# Finite-step time-derivative coupling from overlaps: the sign condition

## Statement

Let the nuclei follow a prescribed path $\mathbf R(t)$. Let the electronic Hamiltonian be real, symmetric and smooth along it, with nondegenerate energies $E_k$ and real orthonormal eigenstates $\phi_k(t)$. A group of $N$ states is *closed* if the space it spans does not change with $t$. Within such a group the Born–Huang expansion $\psi=\sum_k c_k\phi_k$ turns the Schrödinger equation into

$$\dot c=-\left(\frac{i}{\hbar}E+\tau\right)c,\qquad \tau_{jk}=\langle\phi_j|\dot\phi_k\rangle=\dot{\mathbf R}\cdot\langle\phi_j|\nabla_{\mathbf R}\phi_k\rangle ,\tag{1}$$

where $E$ is the diagonal matrix of the energies. Differentiating $\langle\phi_j|\phi_k\rangle=\delta_{jk}$ shows that $\tau$ is real and antisymmetric. For a step $\Delta t$, define the overlap matrix and the finite-step coupling by

$$S_{jk}=\langle\phi_j(t)|\phi_k(t+\Delta t)\rangle,\qquad T=\frac{1}{\Delta t}\log S ,\tag{2}$$

with the principal logarithm and the convention $\log(-1)=i\pi$. The amplitudes are advanced by

$$c(t+\Delta t)=\exp\left[-\left(\frac{i}{\hbar}\bar E+T\right)\Delta t\right]c(t),\tag{3}$$

where $\bar E$ is the mean of $E$ at the two ends of the step.

**Result.** Suppose that the group is closed, that the sign of each state is carried continuously through the step, and that $S$ has no eigenvalue $-1$.

1. $S$ is orthogonal with $\det S=+1$. The matrix $T$ is real and antisymmetric, and it is the constant coupling that reproduces $S$.
2. For two states whose mixing angle advances by $\Delta\theta$, with $|\Delta\theta|<\pi$, $T$ equals the step average $\bar\tau$, and $T_{21}=\Delta\theta/\Delta t$. For general $N$, $T=\bar\tau+\frac{\Delta t^2}{12}[\tau,\dot\tau]+O(\Delta t^4)$, with the commutator taken at the middle of the step.
3. The midpoint formula $M=(S-S^{\mathsf T})/(2\Delta t)$ gives $M_{21}=\sin\Delta\theta/\Delta t$ for two states. It is too small by the fraction $\Delta\theta^2/6$ to leading order. At a trivial crossing it gives $M_{21}\Delta t=1$ instead of $\pi/2$.

## The crossing pair

Take two levels in a fixed orthonormal basis. Their energy difference changes at a rate $\beta>0$, and they are coupled by a constant $V>0$:

$$H(t)=\begin{pmatrix}\beta t/2&-V\\-V&-\beta t/2\end{pmatrix}.$$

The energies are $E_{1,2}=\mp G/2$ with $G=2\sqrt{(\beta t/2)^2+V^2}$. The eigenvectors with continuous signs are

$$\phi_1=\begin{pmatrix}\cos\theta\\ \sin\theta\end{pmatrix},\qquad \phi_2=\begin{pmatrix}-\sin\theta\\ \cos\theta\end{pmatrix},\qquad \theta=\frac\pi4+\frac12\arctan\frac{\beta t}{2V}.\tag{4}$$

Over the step from $-\Delta t/2$ to $+\Delta t/2$ the angle advances by

$$\Delta\theta=\arctan\left(\frac14\,\frac{\beta\,\Delta t}{V}\right).\tag{5}$$

A *trivial crossing* is the limit $V\to0$ at fixed $\beta$ and $\Delta t$, in which $\Delta\theta\to\pi/2$. The quantities sought are the coupling over this step and the probability $p$ that an electron which starts the step in state 1 ends it in state 2.

## A wrong attempt

**The following four lines contain an error, and their conclusion is wrong.**

**W1.** Diagonalise $H$ at each end of the step, and give each eigenvector the sign that makes its component of largest modulus positive. At the start $\theta<\pi/4$, and this yields $\phi_1$ and $\phi_2$ of (4). At the end $\theta>\pi/4$, the dominant component of $\phi_2$ is $-\sin\theta$, and it yields $\phi_1$ and $-\phi_2$.

**W2.** Use the overlaps of these vectors as the matrix in (2):

$$S'=\begin{pmatrix}\cos\Delta\theta&\sin\Delta\theta\\ \sin\Delta\theta&-\cos\Delta\theta\end{pmatrix}.$$

**W3.** Since $S'^2=1$, the matrix $P=(1-S')/2$ is a projector, and $e^{i\pi P}=1-2P=S'$. Hence

$$T'=\frac{i\pi}{\Delta t}P=\frac{i\pi}{2\Delta t}\begin{pmatrix}1-\cos\Delta\theta&-\sin\Delta\theta\\-\sin\Delta\theta&1+\cos\Delta\theta\end{pmatrix}.$$

**W4.** The coupling between real states is real, so keep the real part of $T'$, which is zero. The midpoint formula agrees, because $S'$ is symmetric.

**Wrong answer:** the coupling vanishes over the crossing step, and $p=0$ for every $V$.

## The symptom

The logarithm in W3 is not real. It is imaginary and symmetric, with trace $i\pi/\Delta t$, whereas an average of $\tau$ is real, antisymmetric and traceless. The same fault shows before any logarithm is taken, since

$$\det S'=-\cos^2\Delta\theta-\sin^2\Delta\theta=-1 .$$

No other branch of the logarithm can help. A real matrix $X$ has $\det e^X=e^{\operatorname{tr}X}>0$, so a matrix of negative determinant has no real logarithm.

Two limits confirm the fault.

- **Vanishing coupling.** At $V=0$ the Hamiltonian is diagonal, so the electron stays in its basis state. That state is the lower level before the crossing and the upper level after it, so $p$ must tend to 1. The attempt instead moves the electron between two basis states that are not coupled.
- **Vanishing step.** As $\Delta t\to0$, the coupling must tend to $\tau_{21}(0)=\dot\theta(0)=\frac14\,\beta/V$. Instead $T'_{21}\to-\frac{i\pi}{2}\,\dot\theta(0)$, and $T'_{22}$ diverges as $i\pi/\Delta t$.

A check of the norm does not reveal the fault. Both $T'$ and its real part are anti-Hermitian, so (3) is unitary with either.

## The faulty line

The faulty line is **W2**. The vectors of W1 are valid eigenvectors at each instant, but (2) requires the final vectors to be the continuations of the initial ones. W2 uses them without fixing their relative signs. In fact

$$S'=S\,\operatorname{diag}(1,-1),$$

so the rotation $S$ has been replaced by a reflection. The algebra of W3 is correct for that reflection, and W4 discards the imaginary part that signals it. The sign choice of W1 reverses $\phi_2$ whenever $\theta$ passes $\pi/4$, so the fault occurs on the step containing the crossing, however short that step is.

## The mended derivation

### Orthogonality and determinant

Let $S(s)$ be the overlap between the times $t$ and $t+s$. Closure means that $\dot\phi_k=\sum_l\phi_l\,\tau_{lk}$, so

$$\frac{dS}{ds}=S(s)\,\tau(t+s),\qquad S(0)=1 .\tag{6}$$

Antisymmetry of $\tau$ gives $d(SS^{\mathsf T})/ds=S(\tau+\tau^{\mathsf T})S^{\mathsf T}=0$, so $S$ stays orthogonal. Liouville's formula gives $\det S=\exp\int\operatorname{tr}\tau\,ds=+1$.

By the real normal form of orthogonal matrices, an $S$ without eigenvalue $-1$ is, in a suitable real orthonormal basis, a direct sum of unit entries and plane rotations

$$e^{\vartheta J}=\begin{pmatrix}\cos\vartheta&-\sin\vartheta\\ \sin\vartheta&\cos\vartheta\end{pmatrix},\qquad J=\begin{pmatrix}0&-1\\1&0\end{pmatrix},\qquad|\vartheta|<\pi .$$

Its principal logarithm consists of zeros and blocks $\vartheta J$, and is therefore real and antisymmetric. Putting the constant $T$ in place of $\tau$ in (6) gives $e^{T\Delta t}=S$. This proves statement 1.

### Relation to the step average

For two states, (4) gives $\tau=\dot\theta J$. These matrices commute at different times, so $S=e^{\Delta\theta J}$ and

$$T=\frac{\Delta\theta}{\Delta t}\,J=\bar\tau .\tag{7}$$

For general $N$, the Magnus expansion of (6) for a short step is

$$\log S=\int_0^{\Delta t}\tau(t+s)\,ds+\frac12\int_0^{\Delta t}ds_2\int_0^{s_2}ds_1\,[\tau(t+s_1),\tau(t+s_2)]+\dots$$

To leading order the commutator is $(s_2-s_1)[\tau,\dot\tau]$, and the double integral of $s_2-s_1$ is $\Delta t^3/6$. The second term is thus $\Delta t^3[\tau,\dot\tau]/12$. The higher nested commutators vanish for constant $\tau$, so they do not contribute at third order. Reversing the step about its middle turns $S$ into $S^{-1}$, so $\log S$ is odd in $\Delta t$ and the remainder is of fifth order. Division by $\Delta t$ completes statement 2.

### Fixing the signs

Keep the signs of the initial vectors, and treat the final vectors as follows.

1. Reverse each final vector whose diagonal overlap $S_{kk}$ is negative.
2. If the determinant is now $-1$, reverse the vector with the smallest $S_{kk}$.
3. Use the resulting vectors as the initial vectors of the next step.

After the first operation, each further reversal lowers the trace by $2S_{kk}$ and changes the sign of the determinant. The rule therefore gives the largest trace among the sign choices with $\det S=+1$. Equivalently, it minimises $\sum_{jk}(S_{jk}-\delta_{jk})^2=2N-2\operatorname{tr}S$.

If the continuous signs give a positive diagonal, the first operation recovers them. This is the case for the crossing pair, where $\cos\Delta\theta>0$, so the rule turns $S'$ back into $S$ and leads to (7).

The second operation is needed because a nonnegative diagonal does not fix the determinant. At a trivial crossing $S'$ has zero diagonal and determinant $-1$. For three states, the reflection $S_{jk}=\delta_{jk}-2/3$ has all diagonal elements equal to $1/3$ and determinant $-1$.

### Error of the midpoint formula

Since $S=e^{T\Delta t}$ and $S^{\mathsf T}=e^{-T\Delta t}$,

$$M=\frac{\sinh(T\Delta t)}{\Delta t}.$$

Because $J^2=-1$, each block $\vartheta J$ of $T\Delta t$ becomes $J\sin\vartheta$ in $M\Delta t$. For two states,

$$M_{21}=\frac{\sin\Delta\theta}{\Delta t},\qquad 1-\frac{M_{21}}{T_{21}}=1-\frac{\sin\Delta\theta}{\Delta\theta}=\frac{\Delta\theta^2}{6}-\frac{\Delta\theta^4}{120}+\dots\tag{8}$$

At $\Delta\theta=\pi/2$ this gives $M_{21}\Delta t=1$ against $T_{21}\Delta t=\pi/2$, a deficit of $1-2/\pi$, or 36.3 %. This proves statement 3.

### Transfer probability

For the pair, write the propagator (3) as $e^{-iK}$ with $K$ Hermitian, and let $d=K_{22}-K_{11}$ and $w=|K_{21}|$. The traceless part of $K$ squares to $\Omega^2/4$ times the unit matrix, where $\Omega^2=d^2+4w^2$. Summing the exponential series gives

$$p=\frac{4w^2}{\Omega^2}\sin^2\frac{\Omega}{2}.\tag{9}$$

Let $\delta=G\Delta t/\hbar$, with $G$ taken at either end of the step. The couplings enter (9) as follows.

| Coupling used in (3) | $d$ | $w$ | $p$ as $\delta\to0$ |
|---|---|---|---|
| $T$, signs fixed | $\delta$ | $\Delta\theta$ | $\sin^2\Delta\theta$ |
| $M$, signs fixed | $\delta$ | $\sin\Delta\theta$ | $\sin^2(\sin\Delta\theta)$ |
| $T'$, kept complex | $\delta+\pi\cos\Delta\theta$ | $\frac\pi2\sin\Delta\theta$ | $\sin^2\Delta\theta$ |
| real part of $T'$ | $\delta$ | 0 | 0 |

For a trivial crossing with $\delta\to0$, the mended coupling gives the required $p=1$. The midpoint formula gives $\sin^2 1$, which is 0.708.

The complex $T'$ gives the right probability at $\delta=0$, because $e^{-T'\Delta t}=S'^{\mathsf T}$ is still the change of basis between the two sets of vectors. It is nevertheless a wrong coupling. In the effective Hamiltonian $\bar E-i\hbar T'$ it appears as the term $(\pi\hbar/\Delta t)P$, an energy set by the step length. Expanding (9) for this case gives

$$p=\sin^2\Delta\theta\left(1-\frac{2\delta}{\pi}\cos\Delta\theta\right)+O(\delta^2),$$

whereas the mended probability is even in $\delta$ and has no linear term.

## Size of the error in a model TiO₂ slab

Take a rutile slab of 4 × 4 × 10 unit cells, with the $c$ axis along the normal. The compiled lattice constants are $a$ = 4.59308 Å and $c$ = 2.95889 Å (Burdett 1987). The area is then $A$ = 3.38 nm² and the thickness is $L$ = 2.96 nm.

Model the conduction states by a parabolic band with an assumed mass $m^*$ = 2 $m_e$, at an assumed energy $E_c$ = 0.3 eV above the band edge. In the continuum count there are $ALq^3/(6\pi^2)$ states of one spin below $E_c$, where $q=\sqrt{2m^*E_c}/\hbar$. Differentiating with respect to $E_c$ and inverting gives the mean level spacing

$$\varepsilon=\frac{4\pi^2E_c}{ALq^3},$$

which is 19.0 meV.

Let one level sweep through a ladder of this spacing at an assumed rate $\beta$ = 4 meV/fs, and treat each meeting as a closed pair. A crossing then occurs every $\varepsilon/\beta$ = 4.74 fs. With a step $\Delta t$ = 1 fs, the signs of W1 give a determinant of $-1$ on a fraction $\beta\Delta t/\varepsilon$ of the steps, which is 21 %.

The table evaluates (5) and (7)–(9) for a step centred on a crossing, with three assumed values of $V$. All entries are results of the model.

| Quantity | $V$ = 2 meV | $V$ = 0.5 meV | $V$ = 0.05 meV |
|---|---|---|---|
| $\Delta\theta$ (rad) | 0.464 | 1.11 | 1.52 |
| $\delta$ | 0.00679 | 0.00340 | 0.00304 |
| $\hbar T_{21}$ (eV) | 0.305 | 0.729 | 1.00 |
| $\hbar M_{21}$ (eV) | 0.294 | 0.589 | 0.657 |
| Midpoint deficit (%) | 3.54 | 19.2 | 34.3 |
| Leading term $\Delta\theta^2/6$ (%) | 3.58 | 20.4 | 38.5 |
| $\hbar\operatorname{Im}T'_{21}$ (eV), wrong | −0.462 | −0.925 | −1.03 |
| $p$ from $T$ | 0.2000 | 0.8000 | 0.9975 |
| $p$ from $M$ | 0.1870 | 0.6082 | 0.7069 |
| $p$ from complex $T'$ | 0.1992 | 0.7992 | 0.9974 |
| $p$ from W4, wrong | 0 | 0 | 0 |

The spurious energy $\pi\hbar/\Delta t$ in $T'$ is 2.07 eV. This is 109 times the level spacing, and 0.68 times the compiled rutile band gap of 3.05 eV (He 2017). If $T'$ is kept complex and exponentiated whole, $p$ changes by less than one per cent in all three cases, because that error is proportional to $\delta$ at leading order.

If the real part of $T'$ is taken, or the midpoint formula is applied to $S'$, the whole transfer of the step is lost. The loss is largest for the most weakly coupled pair, where the attempt gives 0 in place of 0.9975. Fixing the signs and using the midpoint formula raises this probability to 0.7069, and the remaining shortfall of 0.2906 comes from replacing $\Delta\theta$ by $\sin\Delta\theta$.

The midpoint probability levels off near $\sin^2 1$ as $V$ decreases, while the probability from $T$ rises towards 1 and that from W4 stays at zero. The figure shows (9) against $V$ for a step centred on the crossing, with $\beta$ = 4 meV/fs and $\Delta t$ = 1 fs held fixed. The curves from $T$ and $M$ merge only for $V$ well above $\beta\Delta t/4$ = 1.0 meV, where $\Delta\theta$ is small.

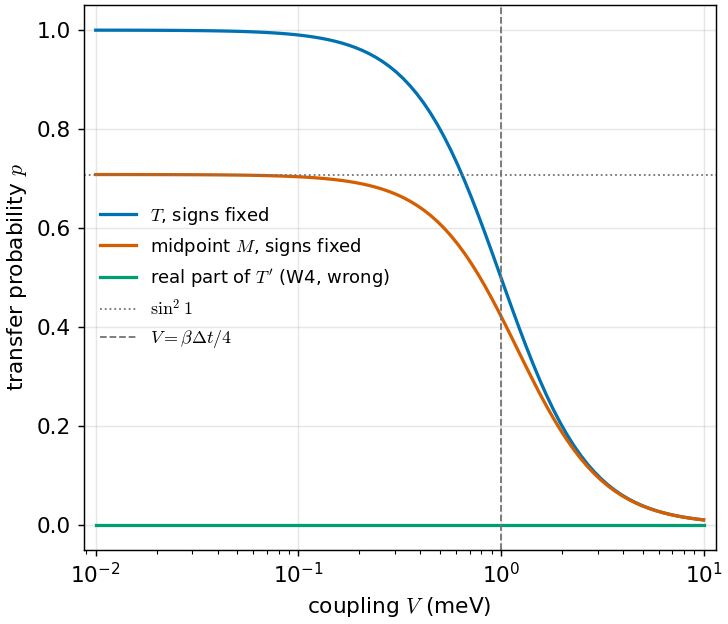

